\section*{Sidewall asymmetry of a trench away from the wafer centre: comments on each step}

\paragraph{The statement.}
A flat strip of half-width $a$ lies in the plane $z=L$, with its long axis along $y$ and its midline above the wafer centre. The wafer surface is the plane $z=0$. A trench with vertical walls runs parallel to $y$, and its centre line has the offset $x$ from the wafer centre, with $0\le x<a$. The \emph{outer} wall is the one farther from the wafer centre, and the \emph{inner} wall is the nearer one. At the tops of the two walls the deposition rates have the ratio
\begin{equation}
\mathcal R=\frac{F_{\rm outer}}{F_{\rm inner}}
=\frac{1-\dfrac{L}{\sqrt{L^2+(a+x)^2}}}{1-\dfrac{L}{\sqrt{L^2+(a-x)^2}}},
\label{eq:ratio}
\end{equation}
and for fixed $a$ and $x$
\begin{equation}
\lim_{L\to\infty}\mathcal R=\left(\frac{a+x}{a-x}\right)^2 .
\label{eq:far}
\end{equation}

The premises are these.
\begin{enumerate}
\item The strip is infinitely long. Each unit area of its lower face emits $J$ atoms per unit time, with the same $J$ everywhere, and the emission follows the cosine law.
\item The atoms fly in straight lines without collisions, and each one stays where it first lands.
\item The trench width $w$ is small compared with $L$, $a+x$ and $a-x$. The rates are those at the start of deposition, before the film changes the shape of the trench.
\end{enumerate}

\paragraph{At ``cosine law'': where the factor $1/\pi$ comes from.}
Let $\theta$ be the angle between the flight direction and the downward normal of the strip. The cosine law says that the emission per unit source area and unit solid angle is $C\cos\theta$. The constant $C$ follows from the total emission over the lower hemisphere:
\begin{equation}
J=\int_0^{2\pi}\!d\varphi\int_0^{\pi/2}C\cos\theta\,\sin\theta\,d\theta=\pi C,
\qquad C=\frac{J}{\pi}.
\end{equation}

\paragraph{At ``rate'': which area is meant.}
The rate $F$ is the number of atoms that land per unit time on a unit area of the \emph{wall}. If each deposited atom occupies the volume $\Omega$, the film thickness measured normal to the wall grows at the speed $\Omega F$. With the same $\Omega$ on both walls, the ratio of the growth speeds equals the ratio of the values of $F$, so neither $\Omega$ nor $J$ enters \eqref{eq:ratio}.

\paragraph{At ``the strip deposits on the wall'': two cosines.}
Take a wall element $dS$ at the trench top. Its normal is horizontal and points into the trench. Let $u$ be the horizontal distance from the element to a source point, measured along this normal, and let $y$ be the distance along the strip. The flight distance is
\begin{equation}
r=\sqrt{u^2+y^2+L^2}.
\end{equation}
At the source the angle to the vertical has $\cos\theta=L/r$. At the wall the angle $\beta$ between the wall normal and the line to the source has $\cos\beta=u/r$. Seen from the source point, the element covers the solid angle $\cos\beta\,dS/r^2$. The source area $du\,dy$ therefore contributes
\begin{equation}
dF=\frac{J}{\pi}\,\cos\theta\,\frac{\cos\beta}{r^2}\,du\,dy
=\frac{J}{\pi}\,\frac{L\,u}{(u^2+y^2+L^2)^2}\,du\,dy .
\label{eq:kernel}
\end{equation}
For a horizontal element the second cosine would be $L/r$ instead of $u/r$. The factor $u$ gives the source area directly above the wall no weight.

\paragraph{At ``long'': the integral along the strip.}
Put $s^2=u^2+L^2$ and substitute $y=s\tan\psi$, so that $dy=s\,d\psi/\cos^2\psi$ and $s^2+y^2=s^2/\cos^2\psi$. Then
\begin{equation}
\int_{-\infty}^{\infty}\frac{dy}{(s^2+y^2)^2}
=\frac{1}{s^3}\int_{-\pi/2}^{\pi/2}\cos^2\psi\,d\psi=\frac{\pi}{2s^3}.
\label{eq:along}
\end{equation}
Inserting this in \eqref{eq:kernel} gives the contribution of a source line of width $du$:
\begin{equation}
dF=\frac{J}{2}\,\frac{L\,u}{(u^2+L^2)^{3/2}}\,du .
\label{eq:line}
\end{equation}

\paragraph{At ``half-width'': the integral across the strip.}
Suppose that the wall faces a part of the strip that reaches from $u=0$ to $u=b$. Since
\begin{equation}
\frac{d}{du}\left[-\frac{L}{\sqrt{u^2+L^2}}\right]=\frac{L\,u}{(u^2+L^2)^{3/2}},
\end{equation}
integration of \eqref{eq:line} gives
\begin{equation}
F(b)=\frac{J}{2}\left[1-\frac{L}{\sqrt{L^2+b^2}}\right].
\label{eq:F}
\end{equation}
The term 1 comes from the lower limit $u=0$. For $b\to\infty$ the result is $F=J/2$. This agrees with a count by directions: a wall that sees a quarter-sphere filled with the emission constant $J/\pi$ receives $J/\pi$ times the integral of $\cos\beta$ over that quarter-sphere, which is $\pi/2$.

\paragraph{At ``the two walls'': which one sees more.}
The outer wall looks towards the wafer centre. The part of the strip in front of it begins above the trench and ends at the far edge, so $b=a+x$. The inner wall looks away from the centre, and the part in front of it ends at the near edge, so $b=a-x$. Hence
\begin{equation}
F_{\rm outer}=F(a+x),\qquad F_{\rm inner}=F(a-x),
\end{equation}
and their quotient is \eqref{eq:ratio}. For $x>0$ the outer wall has the larger rate, because $F(b)$ increases with $b$.

The part of the strip behind a wall contributes zero. It must not be included with negative $u$: the integral of \eqref{eq:line} from $u=-(a-x)$ to $u=a+x$ is $F(a+x)-F(a-x)$, which is the difference of the two wall rates and not the rate on either wall.

\paragraph{At ``top'': how far down the opposite edge casts no shadow.}
For a trench of finite width $w$ the outer wall stands at $x+w/2$, and the far edge of the strip is at the horizontal distance $a+x+w/2$ from it. Consider a point on this wall at depth $d$. A straight line from it to a source point at horizontal distance $u\ge w$ rises by $L+d$ over that distance, so above the opposite trench edge it has risen by $w(L+d)/u$. It clears the edge if this rise is at least $d$:
\begin{equation}
u\le \frac{w(L+d)}{d}.
\end{equation}
Source points with $u<w$ lie above the opening and are visible too. The coordinate $y$ does not enter, because the edge is parallel to $y$ and the rise is proportional to the distance covered across the trench. The whole facing part of the strip is visible if the condition holds for $u=a+x+w/2$, that is, for
\begin{equation}
d\le d_{\rm outer}=\frac{wL}{a+x-w/2}.
\label{eq:depth}
\end{equation}
The same argument for the inner wall replaces $a+x$ by $a-x$. Within this range the rate is \eqref{eq:F} with $L+d$ in place of $L$ and with $b=a\pm x+w/2$. The limit $d\to0$ at fixed $w$, followed by $w\to0$, gives $F(a\pm x)$. In a narrow trench the unshadowed depths are $wL/(a+x)$ on the outer wall and $wL/(a-x)$ on the inner one, so the shadow begins higher up on the wall that has the larger top rate.

\paragraph{At ``$x<a$'': what the condition does.}
As $x\to a$ from below, $F_{\rm inner}\to0$ and $\mathcal R\to\infty$. For $x>a$ the inner wall faces away from the whole strip and receives nothing, while the outer wall faces source points from $u=x-a$ to $u=x+a$ and receives $F(x+a)-F(x-a)$. Formula \eqref{eq:ratio} contains $a-x$ as a square and would still return a finite number there, but that number would not be a ratio of wall rates.

\paragraph{At ``$L/\sqrt{L^2+b^2}$'': the same formula in angles.}
In the plane perpendicular to the strip, let $\phi$ be the angle from the vertical at which a source line is seen. With $u=L\tan\phi$, equation \eqref{eq:line} becomes $dF=(J/2)\sin\phi\,d\phi$. Let $\phi_\pm$ be the angles at which the two strip edges appear, with $\tan\phi_\pm=(a\pm x)/L$. Then
\begin{equation}
\mathcal R=\frac{1-\cos\phi_+}{1-\cos\phi_-}
=\frac{\sin^2(\phi_+/2)}{\sin^2(\phi_-/2)} .
\label{eq:angles}
\end{equation}
Two edge angles thus fix the asymmetry.

\paragraph{At ``tends to'': why the limit is a square.}
For $L\to\infty$ numerator and denominator of \eqref{eq:ratio} both vanish. Write $b_\pm=a\pm x$ and $S_\pm=\sqrt{L^2+b_\pm^2}$. Because $S_\pm^2-L^2=b_\pm^2$,
\begin{equation}
1-\frac{L}{S_\pm}=\frac{S_\pm-L}{S_\pm}=\frac{b_\pm^2}{S_\pm(S_\pm+L)} .
\label{eq:rational}
\end{equation}
The quotient is
\begin{equation}
\mathcal R=\left(\frac{a+x}{a-x}\right)^2 g,
\qquad g=\frac{S_-(S_-+L)}{S_+(S_++L)} .
\label{eq:g}
\end{equation}
As $L\to\infty$ at fixed $a$ and $x$, both $S_+/L$ and $S_-/L$ tend to 1. Hence $g\to1$, which proves \eqref{eq:far}. One factor of $b$ comes from the width of the facing part of the strip, and the other from the mean of $\cos\beta$ over it, which for a distant strip is proportional to $b$.

For $0<x<a$ one has $S_-<S_+$ and therefore $g<1$. The square is thus an upper bound for $\mathcal R$ at every finite height.

\paragraph{At ``$L$ much greater than $a$'': the first correction.}
For small $b/L$ the binomial series gives
\begin{equation}
1-\frac{1}{\sqrt{1+b^2/L^2}}
=\frac{b^2}{2L^2}\left[1-\frac{3b^2}{4L^2}+O\!\left(\frac{b^4}{L^4}\right)\right].
\end{equation}
In the quotient the corrections combine through $b_+^2-b_-^2=4ax$:
\begin{equation}
\mathcal R=\left(\frac{a+x}{a-x}\right)^2
\left[1-\frac{3ax}{L^2}+O\!\left(\frac{a^4}{L^4}\right)\right].
\label{eq:corr}
\end{equation}
Since $x<a$, the condition $L\gg a$ makes the term $3ax/L^2$ small.

\paragraph{At ``height $L$'': the direction of the change.}
Put $\kappa_\pm=L/S_\pm=\cos\phi_\pm$. Differentiation gives $L\,d\kappa_\pm/dL=\kappa_\pm(1-\kappa_\pm^2)$. With $\mathcal R=(1-\kappa_+)/(1-\kappa_-)$ it follows that
\begin{equation}
L\,\frac{d\ln\mathcal R}{dL}
=\kappa_-(1+\kappa_-)-\kappa_+(1+\kappa_+) .
\label{eq:slope}
\end{equation}
For $0<x<a$ one has $\kappa_->\kappa_+$, so the right-hand side is positive. For $L\to0$ both $\kappa_\pm$ vanish and $\mathcal R\to1$. At fixed $a$ and $x$ the ratio therefore rises steadily with height, from 1 to the square in \eqref{eq:far}. Lowering the strip reduces the asymmetry because both edges then approach the horizon, where $1-\cos\phi$ tends to 1 for each wall.

\paragraph{Numbers: an aluminium strip above an off-centre trench.}
Let the strip emit Al atoms under the premises above, with $a$ = 150 mm, $L$ = 60 mm and $x$ = 50 mm. No property of Al is needed, since $J$ and $\Omega$ cancel.

The outer wall faces a strip part of width $a+x$ = 200 mm, whose edge appears at $\phi_+$ = 73.3 degrees from the vertical. For the inner wall the width is $a-x$ = 100 mm and the angle is $\phi_-$ = 59.0 degrees. Equation \eqref{eq:F} gives
\begin{equation}
\frac{F_{\rm outer}}{J}=0.356,\qquad
\frac{F_{\rm inner}}{J}=0.243,\qquad
\mathcal R=1.47.
\end{equation}
The distant-strip value \eqref{eq:far} for the same $a$ and $x$ would be 4. It does not apply at this height: the correction term $3ax/L^2$ in \eqref{eq:corr} equals 6.25 and exceeds 1, so the expansion cannot be cut off there, and \eqref{eq:ratio} has to be used in full. In a narrow trench the top rates hold down to 0.300 trench widths on the outer wall and 0.600 trench widths on the inner wall. At its top, the outer wall gains Al thickness 1.47 times as fast as the inner one.

The full ratio \eqref{eq:ratio} is compared with its distant-strip limit \eqref{eq:far} in the plot against the height $L$, with $a$ = 150 mm and $x$ = 50 mm held fixed. The ratio rises from near 1 for a low strip and approaches the limit from below. At the height of the example, $L$ = 60 mm, it is still far below the limit.

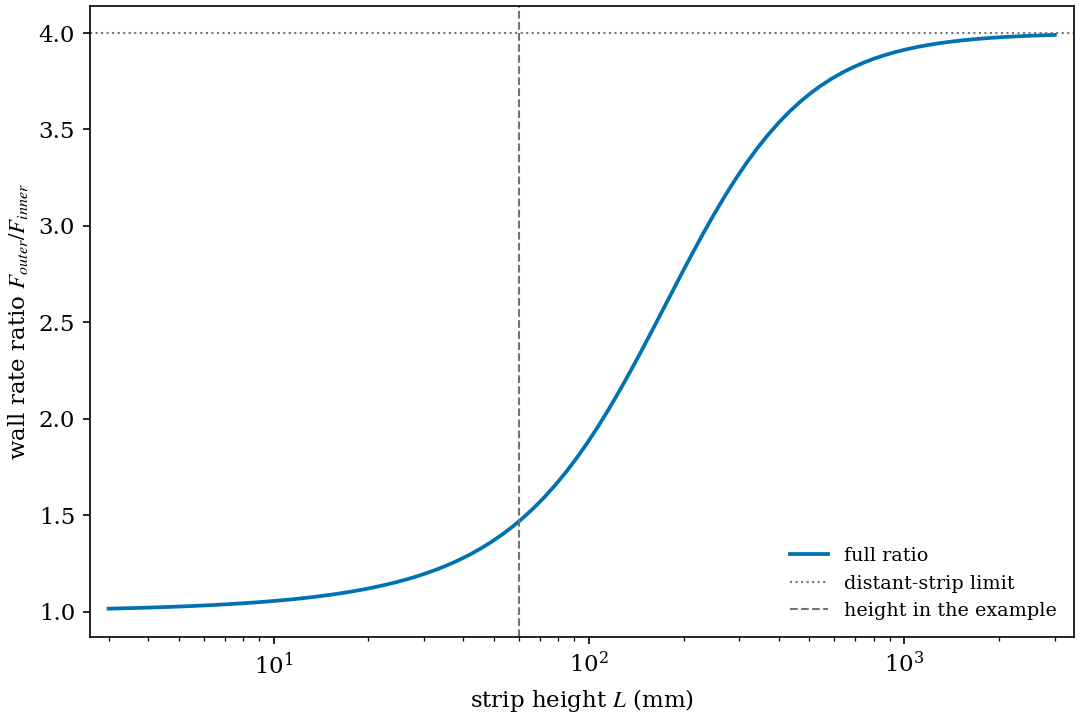

